## The permittivity cusp of an antipolar dielectric

Two interpenetrating sublattices carry polarisations $P_a$ and $P_b$ along one axis. Each is the dipole moment of its sublattice divided by the whole volume, so the total polarisation is $P=P_a+P_b$. The state is homogeneous, and at a given macroscopic field $E$ it minimises the energy density

$$F=\frac a2(P_a^2+P_b^2)+\frac b4(P_a^4+P_b^4)+gP_aP_b-E(P_a+P_b),\qquad b>0,\; g>0 .$$

The coefficient $a$ may have either sign and is the control parameter. The uniform susceptibility is defined with its dimension as

$$\chi=\left.\frac{d(P_a+P_b)}{dE}\right|_{E=0}.$$

All other polarisation mechanisms enter through a constant background permittivity $\varepsilon_b$. The relative permittivity is then $\varepsilon_r=\varepsilon_b+\chi/\varepsilon_0$.

### Problem 1: The state without a field

Find the global minimum of $F$ at $E=0$ for every real $a$, and show that the order sets in continuously.

**Solution.** Introduce the mean polarisation $p$ and the staggered polarisation $q$:

$$P_a=p+q,\qquad P_b=p-q .$$

Then $P_a^2+P_b^2=2p^2+2q^2$, $P_aP_b=p^2-q^2$ and $P_a^4+P_b^4=2p^4+12p^2q^2+2q^4$. The energy density becomes

$$F=(a+g)p^2+(a-g)q^2+\frac b2\left(p^4+6p^2q^2+q^4\right)-2Ep .$$

At $E=0$, set $s=p^2+q^2\ge 0$ and collect terms:

$$F=(a-g)s+\frac b2 s^2+2gp^2+2bp^2q^2 .$$

The last two terms are non-negative, and because $g>0$ their sum vanishes if and only if $p=0$. Hence $F\ge (a-g)s+bs^2/2$, with equality at $p=0$.

For $a\ge g$ the right-hand side is smallest at $s=0$, so $p=q=0$. This is the nonpolar phase.

For $a<g$ it is smallest at $s=(g-a)/b$. The minima are

$$p=0,\qquad q=\pm q_0,\qquad q_0^2=\frac{g-a}{b},\qquad F_{\min}=-\frac{(g-a)^2}{2b}.$$

Here $P_a=-P_b\neq0$: the sublattices are polarised in opposite directions and the total polarisation is zero. This is the antipolar phase. Since $q_0\to0$ as $a\to g$ from below, the transition at $a=g$ is continuous.

### Problem 2: Uniform susceptibility of the nonpolar phase

Find $\chi$ for $a\ge g$.

**Solution.** The two conditions for a stationary state are

$$(a+g)p+bp^3+3bpq^2=E,\qquad q\left[a-g+b(q^2+3p^2)\right]=0 .$$

For $a\ge g$ the square bracket is positive unless $a=g$ and $p=q=0$. The second condition therefore gives $q=0$. The first becomes $(a+g)p+bp^3=E$, whose linear part is $p=E/(a+g)$. With $P=2p$,

$$\chi=\frac{2}{a+g}\qquad(a\ge g).$$

The coupling $g$ favours opposite sublattice polarisations, and it therefore adds to the stiffness against a uniform polarisation. At the boundary this stiffness is $a+g=2g$, which is positive, so $\chi=1/g$ is finite there.

### Problem 3: Uniform susceptibility of the antipolar phase

Find $\chi$ for $a<g$. Decide whether the change of $q$ in the field contributes to the linear response.

**Solution.** Expand about $p=0$, $q=q_0$. The mixed second derivative is

$$\frac{\partial^2F}{\partial p\,\partial q}=12bpq,$$

which vanishes at $p=0$. A weak uniform field thus changes $p$ in first order but leaves $q$ unchanged in that order. The linear response follows from the first stationarity condition with $q^2=q_0^2$:

$$\left(a+g+3bq_0^2\right)p=E .$$

Insert $bq_0^2=g-a$:

$$a+g+3(g-a)=4g-2a=2(2g-a).$$

Hence $p=E/[2(2g-a)]$ and

$$\chi=\frac{1}{2g-a}\qquad(a<g).$$

The denominator is positive because $2g-a>g$. The two minima $q=\pm q_0$ have the same $\chi$, since $q$ enters through its square. The coefficient $b$ has cancelled: a larger $b$ reduces $q_0^2$ by the same factor by which it strengthens the coupling $3bp^2q^2$.

### Problem 4: Height and slopes of the cusp

Show that $\chi$ has its maximum at $a=g$, and compare the slopes on the two sides.

**Solution.** Both expressions tend to $1/g$ at $a=g$, so $\chi$ is continuous. Its derivatives are

$$\frac{d\chi}{da}=\frac{1}{(2g-a)^2}>0\quad(a<g),\qquad
\frac{d\chi}{da}=-\frac{2}{(a+g)^2}<0\quad(a>g).$$

The susceptibility rises up to the boundary and falls beyond it. Its maximum is $\chi_{\max}=1/g$. The one-sided slopes at the maximum are

$$\left.\frac{d\chi}{da}\right|_{g^-}=\frac1{g^2},\qquad
\left.\frac{d\chi}{da}\right|_{g^+}=-\frac1{2g^2}.$$

They differ in sign, which makes the maximum a cusp, and the antipolar side is twice as steep.

This ratio of slopes belongs to the boundary itself. At equal distances $\delta=|a-g|$ from it, the ratio of magnitudes is

$$\frac{(2g+\delta)^2}{2(g+\delta)^2},$$

which decreases from 2 at $\delta=0$ and reaches 1 at $\delta=\sqrt2\,g$. The inverse susceptibility has a simpler form:

$$\frac1\chi=\begin{cases} g+(g-a), & a<g,\\[2pt] g+\tfrac12(a-g), & a\ge g.\end{cases}$$

It consists of two straight lines whose slopes have the magnitudes 1 and 1/2. A given fall of $\chi$ below its maximum is therefore reached on the nonpolar side at twice the distance needed on the antipolar side, whatever the size of the fall.

### Problem 5: Which susceptibility diverges?

Add a staggered field $h$ through the term $-h(P_a-P_b)$. Find the response $\chi_s=d(P_a-P_b)/dh$ at $h=0$, $E=0$, and explain why the uniform response remains finite.

**Solution.** The added term is $-2hq$. At $p=0$ the stationarity condition for $q$ reads

$$(a-g)q+bq^3=h .$$

Differentiation with respect to $h$ gives $dq/dh=1/(a-g+3bq^2)$. In the nonpolar phase $q=0$, and in the antipolar phase $3bq_0^2=3(g-a)$. With $P_a-P_b=2q$,

$$\chi_s=\frac{2}{a-g}\quad(a>g),\qquad \chi_s=\frac1{g-a}\quad(a<g).$$

The staggered susceptibility diverges at the boundary, where the stiffness of $q$ vanishes. A uniform field couples to $p$, whose stiffness at the boundary is $2g$. The order affects this stiffness through $3bq_0^2$, which starts linearly in $g-a$. That linear onset changes the slope of $\chi$ and leaves its value continuous.

### Problem 6: The sign of the bias dependence

A capacitor is read at a constant bias field $E$. Find the first field correction to the differential susceptibility $\chi(E)=dP/dE$ in each phase. In the antipolar phase, follow the branch that starts from the zero-field minimum, and let $q$ adjust to the field.

**Solution.** In the nonpolar phase put $K_n=a+g$. Then $K_np+bp^3=E$, and iteration gives

$$p=\frac{E}{K_n}-\frac{bE^3}{K_n^4}+\dots,\qquad
\chi(E)=\frac2{K_n}-\frac{6bE^2}{K_n^4}+\dots$$

In the antipolar phase the condition for $q\ne0$ gives $q^2=q_0^2-3p^2$. The field weakens the order in second order. Inserting this into the condition for $p$ gives

$$(a+g)p+bp^3+3bp\left(q_0^2-3p^2\right)=E .$$

With $K_a=4g-2a$ this is

$$K_ap-8bp^3=E .$$

The cubic coefficient has changed from $+b$ to $b-9b=-8b$. Iteration now gives

$$p=\frac{E}{K_a}+\frac{8bE^3}{K_a^4}+\dots,\qquad
\chi(E)=\frac2{K_a}+\frac{48bE^2}{K_a^4}+\dots$$

A weak bias thus raises the differential susceptibility in the antipolar phase and lowers it in the nonpolar phase. The relative changes are

$$+\frac{24bE^2}{K_a^3}\quad\text{and}\quad-\frac{3bE^2}{K_n^3}.$$

At two points with equal zero-field susceptibility, $K_a=K_n$, and the changes are in the ratio $-8$. The antipolar branch requires $q^2>0$, that is $3p^2<(g-a)/b$. The permitted field range shrinks to zero as $a\to g$ from below.

### Problem 7: A ZrO$_2$ capacitor with a continuous antipolar transition

The ZrO$_2$ film of a DRAM capacitor is modelled by the energy density above, with

$$a(T)=g+\alpha(T-T_N),\qquad\alpha>0 .$$

The assumed model parameters are $g=$ 2.8 × 10⁹ V m/C, $\alpha=$ 10⁷ V m/(C K), $b=$ 2 × 10¹⁰ V m$^5$/C$^3$ and $\varepsilon_b=$ 5. The film is 6 nm thick, and its electrodes are ideal, so the whole voltage drops across the film. A design variable is assumed to shift $T_N$ while the other parameters stay fixed.

The capacitor operates from $T_1=$ 300 K to $T_2=$ 390 K. Choose $T_N$ so that the smallest zero-bias capacitance in this window is as large as possible. Then find the permittivity, the capacitance per area and the effect of a bias of 0.5 V at the ends of the window.

**Solution.** *Position of the cusp.* The antipolar phase lies below $T_N$. From Problem 4,

$$\frac1\chi=\begin{cases}g+\alpha(T_N-T), & T<T_N,\\[2pt] g+\tfrac12\alpha(T-T_N), & T\ge T_N.\end{cases}$$

Let $W=T_2-T_1$ and $T_N=T_1+uW$ with $0\le u\le1$. Since $\chi$ falls on both sides of $T_N$, its smallest value lies at an end of the window. The inverse susceptibilities there are

$$\frac1{\chi(T_1)}=g+\alpha uW,\qquad \frac1{\chi(T_2)}=g+\tfrac12\alpha(1-u)W .$$

The first rises with $u$ and the second falls. The larger of the two is smallest when they are equal, so $u=(1-u)/2$ and

$$u=\frac13,\qquad T_N=T_1+\frac{T_2-T_1}{3}.$$

At this choice both equal $g+\alpha W/3$. A $T_N$ below the window would make $1/\chi(T_2)$ larger than $g+\alpha W/2$, and a $T_N$ above it would make $1/\chi(T_1)$ larger than $g+\alpha W$. Both are worse. The best transition temperature is 330 K.

*Permittivity and capacitance.* At the cusp and at the ends,

$$\varepsilon_r(T_N)=\varepsilon_b+\frac1{\varepsilon_0g},\qquad
\varepsilon_r(T_1)=\varepsilon_r(T_2)=\varepsilon_b+\frac{1}{\varepsilon_0(g+\alpha W/3)} .$$

The capacitance per area is $C/A=\varepsilon_0\varepsilon_r/d$, where $d$ is the film thickness.

| Temperature (K) | State | $\varepsilon_r$ | $C/A$ (F/m$^2$) |
|---|---|---|---|
| 300 | antipolar | 41.4 | 0.0611 |
| 330 | boundary | 45.3 | 0.0669 |
| 390 | nonpolar | 41.4 | 0.0611 |

If $T_N$ were placed at the centre of the window, the lower end would have the smaller permittivity, 39.8. Placing the cusp at one third of the window raises the minimum to 41.4.

The choice of $T_N$ by equal end values is illustrated by the zero-bias permittivity across the operating window, plotted for the cusp at one third of the window and at its centre, with $g=$ 2.8 × 10⁹ V m/C, $\alpha=$ 10⁷ V m/(C K) and $\varepsilon_b=$ 5 held fixed. With $T_N=$ 330 K the curve meets the horizontal line at both ends, because the steeper antipolar side has half the width of the nonpolar side. With the cusp at the centre, the upper end lies above this line, but the lower end falls below it.

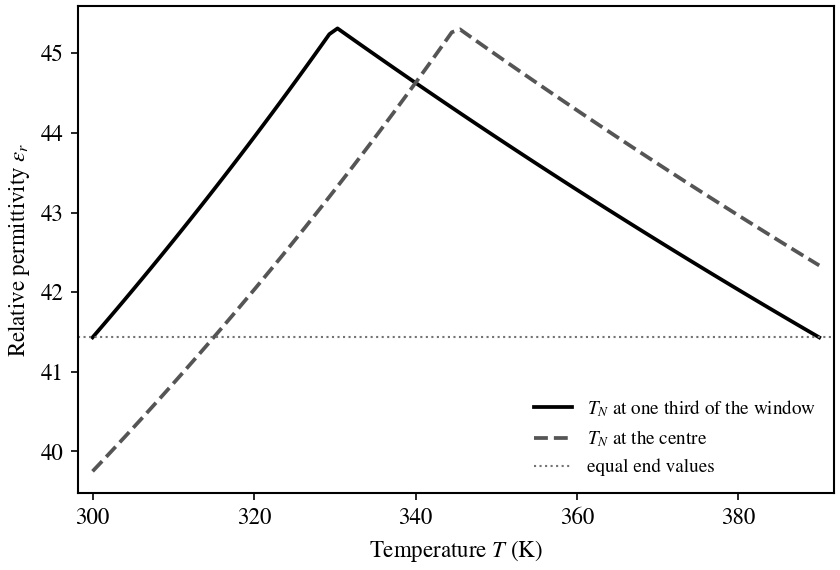

*Temperature slopes.* Multiplying the slopes of Problem 4 by $\alpha/\varepsilon_0$ gives, at the cusp,

$$\left.\frac{d\varepsilon_r}{dT}\right|_{T_N^-}=\frac{\alpha}{\varepsilon_0g^2},\qquad
\left.\frac{d\varepsilon_r}{dT}\right|_{T_N^+}=-\frac{\alpha}{2\varepsilon_0g^2}.$$

The values are 0.144 K$^{-1}$ and −0.0720 K$^{-1}$.

*Bias.* The field is $E=V/d=$ 8.33 × 10⁷ V/m. At both ends of the window the linear stiffness is the same, $K=2(g+\alpha W/3)$. Problem 6 gives relative changes of $\chi$ of 1.40 % at $T_1$ and −0.175 % at $T_2$. At $T_1$ the full cubic equation for $p$ gives 1.43 %, and the condition $3p^2<(g-a)/b$ is satisfied.

The model capacitor thus has a finite permittivity maximum set by $\varepsilon_b$ and $g$. On cooling from $T_N$ its permittivity initially falls twice as steeply as on heating, and the sign of its bias dependence tells which side of the boundary it is on.